## Peak read disturbance of an SRAM cell on a finite bitline

### Premises and conventions

During a read, the wordline connects a storage node that holds a 0 to a bitline precharged to the supply voltage $V_{DD}$. Charge flows from the bitline into the node and from there to ground through the pull-down transistor. The node voltage rises from zero, passes through a maximum and returns to zero as the bitline empties. The quantity sought is this maximum, $V_{\text{peak}}$, for a bitline of finite capacitance.

The derivation uses the following premises.

1. The bitline is a single capacitance $C_B$ to ground, at voltage $v_B(t)$. Its series resistance is set to zero, and the precharge circuit is disconnected from $t=0$ on.
2. The storage node is a single constant capacitance $C$ to ground, at voltage $v(t)$.
3. The access transistor is a constant resistance $R_a$ between bitline and node from $t=0$ on. The wordline switches in zero time and stays on, unless a finite pulse is stated.
4. The pull-down transistor is a constant resistance $R_d$ from node to ground. The opposite storage node, which drives its gate, stays at $V_{DD}$, and the pull-up transistor of the disturbed node carries no current.
5. There is no leakage and no coupling capacitance. The unselected cells on the bitline enter through their contribution to $C_B$.
6. The initial values are $v_B(0)=V_{DD}$ and $v(0)=0$.

All four elements $C_B$, $C$, $R_a$ and $R_d$ are positive and finite. Voltages are measured from ground. Decay rates $s$ are counted positive, so that a mode varies as $e^{-st}$.

### Node equations

The current from bitline to node is $(v_B-v)/R_a$. It discharges $C_B$. At the storage node it splits into the charging current of $C$ and the current $v/R_d$ to ground. Kirchhoff's current law at the two nodes gives

$$C_B\frac{dv_B}{dt}=-\frac{v_B-v}{R_a},\qquad C\frac{dv}{dt}=\frac{v_B-v}{R_a}-\frac{v}{R_d}.$$

Define the dimensionless quantities

$$\tau=\frac{t}{R_aC},\quad b=\frac{v_B}{V_{DD}},\quad w=\frac{v}{V_{DD}},\quad g=\frac{R_a}{R_d},\quad \varepsilon=\frac{C}{C_B}.$$

Multiplying the first equation by $R_aC/(C_BV_{DD})$ and the second by $R_a/V_{DD}$ gives, with a prime for $d/d\tau$,

$$b'=-\varepsilon(b-w),\qquad w'=b-(1+g)w,\qquad b(0)=1,\quad w(0)=0.$$

The second equation expresses the bitline voltage through the node voltage, $b=w'+(1+g)w$. Inserting this in the first equation gives

$$w''+(1+g)w'=-\varepsilon\,(w'+gw),$$

and therefore

$$w''+(1+g+\varepsilon)\,w'+g\varepsilon\,w=0,\qquad w(0)=0,\quad w'(0)=1.$$

The initial slope follows from the second node equation at $\tau=0$.

### The two decay rates

The trial function $e^{-\sigma\tau}$ solves the equation for $w$ if

$$\sigma^2-(1+g+\varepsilon)\,\sigma+g\varepsilon=0.$$

The discriminant can be written as a sum of non-negative terms:

$$(1+g+\varepsilon)^2-4g\varepsilon=(g-\varepsilon)^2+1+2(g+\varepsilon)>0.$$

The two roots are thus real and distinct. Their sum $1+g+\varepsilon$ and their product $g\varepsilon$ are positive, so both roots are positive. Label them $\sigma_1<\sigma_2$:

$$\sigma_2=\frac{1+g+\varepsilon+\sqrt{(1+g+\varepsilon)^2-4g\varepsilon}}{2},\qquad \sigma_1=\frac{g\varepsilon}{\sigma_2}.$$

The decay rates in physical time are $s_{1,2}=\sigma_{1,2}/(R_aC)$. They are the roots of

$$s^2-\left(\frac{1}{R_aC_B}+\frac{1}{R_aC}+\frac{1}{R_dC}\right)s+\frac{1}{R_aR_dCC_B}=0.$$

### Waveform of the storage node

Since the roots are distinct, the general solution is $w=A_1e^{-\sigma_1\tau}+A_2e^{-\sigma_2\tau}$. The condition $w(0)=0$ requires $A_2=-A_1$. The condition $w'(0)=1$ then reads $A_1(\sigma_2-\sigma_1)=1$. Hence

$$w(\tau)=\frac{e^{-\sigma_1\tau}-e^{-\sigma_2\tau}}{\sigma_2-\sigma_1},$$

or, in physical variables,

$$v(t)=\frac{V_{DD}}{R_aC\,(s_2-s_1)}\left(e^{-s_1t}-e^{-s_2t}\right).$$

This is positive for every $t>0$, because $s_1<s_2$.

Charge conservation tests the amplitude. All charge initially on the bitline must finally pass through $R_d$, since both capacitors end empty. The integral of the waveform is

$$\int_0^\infty w\,d\tau=\frac{1}{\sigma_2-\sigma_1}\left(\frac1{\sigma_1}-\frac1{\sigma_2}\right)=\frac{1}{\sigma_1\sigma_2}=\frac{1}{g\varepsilon}.$$

The charge through the pull-down is therefore

$$\int_0^\infty\frac{v}{R_d}\,dt=\frac{V_{DD}R_aC}{R_d}\,\frac{1}{g\varepsilon}=\frac{V_{DD}\,C}{\varepsilon}=C_BV_{DD},$$

which equals the initial charge.

### Time and height of the peak

The derivative of the waveform is

$$w'(\tau)=\frac{e^{-\sigma_2\tau}}{\sigma_2-\sigma_1}\left[\sigma_2-\sigma_1e^{(\sigma_2-\sigma_1)\tau}\right].$$

The factor in front is positive. The bracket starts at $\sigma_2-\sigma_1>0$, decreases strictly and tends to $-\infty$. It has a single zero $\tau_*$, with $w'>0$ before it and $w'<0$ after it. The waveform thus has one maximum, located at

$$\tau_*=\frac{\ln(\sigma_2/\sigma_1)}{\sigma_2-\sigma_1},\qquad t_*=\frac{\ln(s_2/s_1)}{s_2-s_1}.$$

At this instant the slow exponential equals

$$e^{-s_1t_*}=\left(\frac{s_1}{s_2}\right)^{s_1/(s_2-s_1)}.$$

The vanishing derivative gives $s_2e^{-s_2t_*}=s_1e^{-s_1t_*}$, so the fast exponential is the slow one times $s_1/s_2$. Their difference is

$$e^{-s_1t_*}-e^{-s_2t_*}=e^{-s_1t_*}\left(1-\frac{s_1}{s_2}\right)=e^{-s_1t_*}\,\frac{s_2-s_1}{s_2}.$$

The factor $s_2-s_1$ cancels against the denominator of the amplitude, and the peak disturbance is

$$\boxed{V_{\text{peak}}=\frac{V_{DD}}{R_aC\,s_2}\left(\frac{s_1}{s_2}\right)^{s_1/(s_2-s_1)}}$$

If the wordline is switched off at a time $t_w$, the node afterwards discharges through $R_d$ alone and its voltage falls. Since $v$ increases up to $t_*$, the largest node voltage is $v(t_w)<V_{\text{peak}}$ for $t_w<t_*$, and $V_{\text{peak}}$ for $t_w\ge t_*$.

### The divider condition at the peak

At $t_*$ the capacitor $C$ carries no current, because $dv/dt=0$. The currents through $R_a$ and $R_d$ are then equal, and the second node equation gives

$$V_{\text{peak}}=v_B(t_*)\,\frac{R_d}{R_a+R_d}.$$

The peak is thus the resistive divider applied to the bitline voltage at that instant.

To compare $v_B(t_*)$ with $V_{DD}$, consider the voltage across the access transistor, $d=b-w$. From $b=w'+(1+g)w$ it follows that $d=w'+gw$, or

$$d(\tau)=\frac{(g-\sigma_1)e^{-\sigma_1\tau}+(\sigma_2-g)e^{-\sigma_2\tau}}{\sigma_2-\sigma_1}.$$

The characteristic polynomial at $\sigma=g$ has the value

$$g^2-(1+g+\varepsilon)g+g\varepsilon=-g<0.$$

A quadratic with positive leading coefficient is negative between its roots, so $\sigma_1<g<\sigma_2$. Both coefficients in $d$ are positive, and $d>0$ at all times. The equation $b'=-\varepsilon d$ then shows that the bitline voltage falls strictly. Hence $v_B(t_*)<V_{DD}$, and for every finite $C_B$

$$V_{\text{peak}}<V_0,\qquad V_0=V_{DD}\,\frac{R_d}{R_a+R_d}.$$

### Limit of a large bitline

Let $C_B\to\infty$ with $R_a$, $R_d$ and $C$ fixed, so that $\varepsilon\to0$ at fixed $g$. The roots tend to $\sigma_2\to1+g$ and $\sigma_1=g\varepsilon/\sigma_2\to0$. The logarithm of the power in the peak formula is

$$\frac{\sigma_1}{\sigma_2-\sigma_1}\ln\frac{\sigma_1}{\sigma_2}\;\to\;0,$$

because $x\ln x\to0$ as $x\to0^+$. The power tends to 1, and

$$V_{\text{peak}}\to\frac{V_{DD}}{1+g}=V_{DD}\,\frac{R_d}{R_a+R_d}=V_0.$$

This is the static divider. The peak time $\tau_*$ grows without bound in this limit, since $\ln(\sigma_2/\sigma_1)\to\infty$ while $\sigma_2-\sigma_1\to1+g$. At any fixed time the waveform tends to

$$v(t)\to V_0\left[1-e^{-(1+g)t/(R_aC)}\right],$$

which approaches the divider level from below.

The leading correction for small $\varepsilon$ follows from the same formula. To first order the roots are

$$\sigma_1=\frac{g\varepsilon}{1+g}+O(\varepsilon^2),\qquad \sigma_2=1+g+\varepsilon-\sigma_1=(1+g)\left[1+\frac{\varepsilon}{(1+g)^2}\right]+O(\varepsilon^2).$$

Both the ratio $\sigma_1/\sigma_2$ and the exponent $\sigma_1/(\sigma_2-\sigma_1)$ equal $g\varepsilon/(1+g)^2$ to this order. Taking the logarithm of the peak formula gives

$$\ln\frac{V_{\text{peak}}}{V_0}=-\frac{\varepsilon}{(1+g)^2}+\frac{g\varepsilon}{(1+g)^2}\ln\frac{g\varepsilon}{(1+g)^2}+O(\varepsilon^2|\ln\varepsilon|).$$

Exponentiation adds terms of order $\varepsilon^2\ln^2\varepsilon$. In physical variables the result is

$$V_{\text{peak}}= V_0\left\{1-\frac{C}{C_B}\,\frac{R_d^2}{(R_a+R_d)^2}\left[1+\frac{R_a}{R_d}\ln\frac{(R_a+R_d)^2C_B}{R_aR_dC}\right]\right\}+O(V_0\,\varepsilon^2\ln^2\varepsilon).$$

The logarithm reflects the peak time: a larger bitline discharges more slowly, but it also has longer to discharge before the node reaches its maximum.

### Dependence on bitline capacitance

The peak increases strictly with $C_B$ when $R_a$, $R_d$ and $C$ are fixed. To prove this, differentiate the scaled node equations with respect to $\varepsilon$ at fixed $\tau$ and $g$. With $p=\partial b/\partial\varepsilon$ and $q=\partial w/\partial\varepsilon$,

$$p'=-\varepsilon(p-q)-d,\qquad q'=p-(1+g)q,\qquad p(0)=q(0)=0.$$

These are the original node equations with an added source $-d$ on the bitline. A unit initial value on the bitline produces the response $w$ at the storage node. By superposition of such responses,

$$\frac{\partial w}{\partial\varepsilon}(\tau)=-\int_0^\tau w(\tau-\tau')\,d(\tau')\,d\tau'.$$

Here $d(\tau')$ is the access voltage and the final $d\tau'$ is the integration element. Both functions in the integrand are positive inside the interval, so the derivative is negative for every $\tau>0$. A larger $\varepsilon$ lowers the node voltage at each positive time.

Take two values $\varepsilon_a<\varepsilon_b$, and let $\tau_b$ be the peak time for $\varepsilon_b$. Then

$$w_{\text{peak}}(\varepsilon_b)=w(\tau_b;\varepsilon_b)<w(\tau_b;\varepsilon_a)\le w_{\text{peak}}(\varepsilon_a).$$

Since $\varepsilon=C/C_B$, the peak rises with $C_B$. If each of $N$ cells adds the same capacitance $c_b$, including its segment of wire, then $C_B=Nc_b$. The disturbance then rises with the number of cells and stays below $V_0$.

### Numerical illustration: a bitline with 512 cells

Consider a model bitline with 512 cells at a supply of 0.8 V. The assumed bitline capacitance per cell is 0.2 fF, and the assumed storage-node capacitance is 0.5 fF. The assumed resistances are $R_a=$ 20000 Ω for the access transistor and $R_d=$ 10000 Ω for the pull-down. The results below belong to this model.

The bitline capacitance is $C_B=Nc_b=$ 102.4 fF, which gives $\varepsilon=$ 0.00488 and $g=$ 2.0. The characteristic equation yields the two time constants $1/s_2=$ 3.33 ps and $1/s_1=$ 3.07 ns. The remaining quantities follow from the formulas above.

| Quantity | Value |
|---|---|
| Peak time $t_*$ | 22.8 ps |
| Peak disturbance $V_{\text{peak}}$ | 264.6 mV |
| Static divider $V_0$ | 266.7 mV |
| Shortfall $V_0-V_{\text{peak}}$ | 2.11 mV |
| Shortfall from the first-order formula | 2.12 mV |
| Fall of the bitline up to $t_*$ | 6.34 mV |

The shortfall is the fall of the bitline multiplied by $R_d/(R_a+R_d)$, as the divider condition at the peak requires. For this model bitline, the static divider overestimates the peak disturbance by 0.80 percent.

The rise of the peak disturbance with bitline capacitance, proved above for fixed $R_a$, $R_d$ and $C$, is plotted here against the number of cells $N$, with $C_B=Nc_b$. The supply is held at 0.8 V, with $c_b=$ 0.2 fF, $C=$ 0.5 fF, $R_a=$ 20000 Ω and $R_d=$ 10000 Ω. The peak climbs towards the static divider $V_0$ from below, and the first-order formula, which lies too low for short bitlines, merges with the full result as $N$ grows.

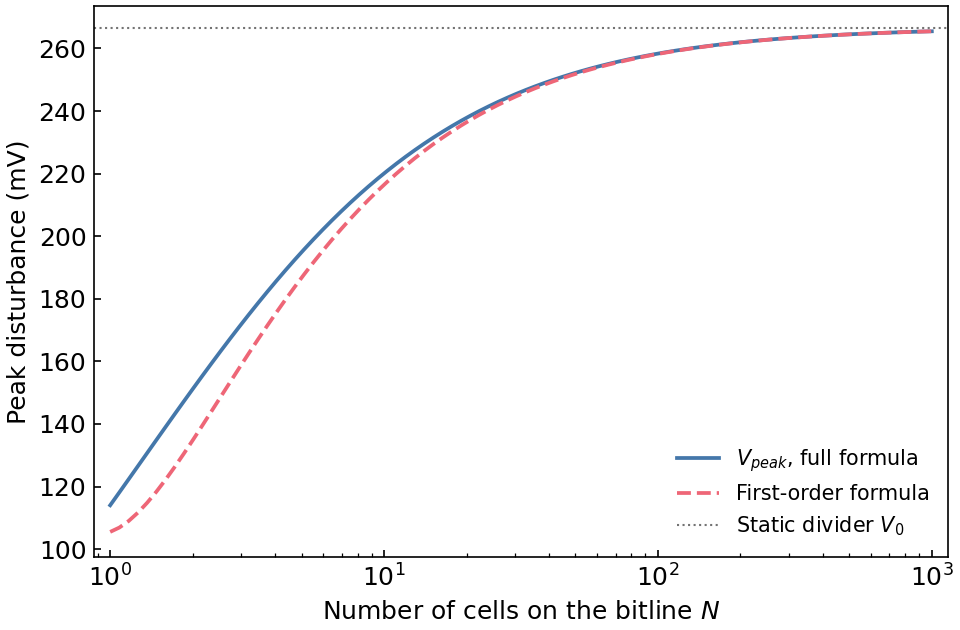

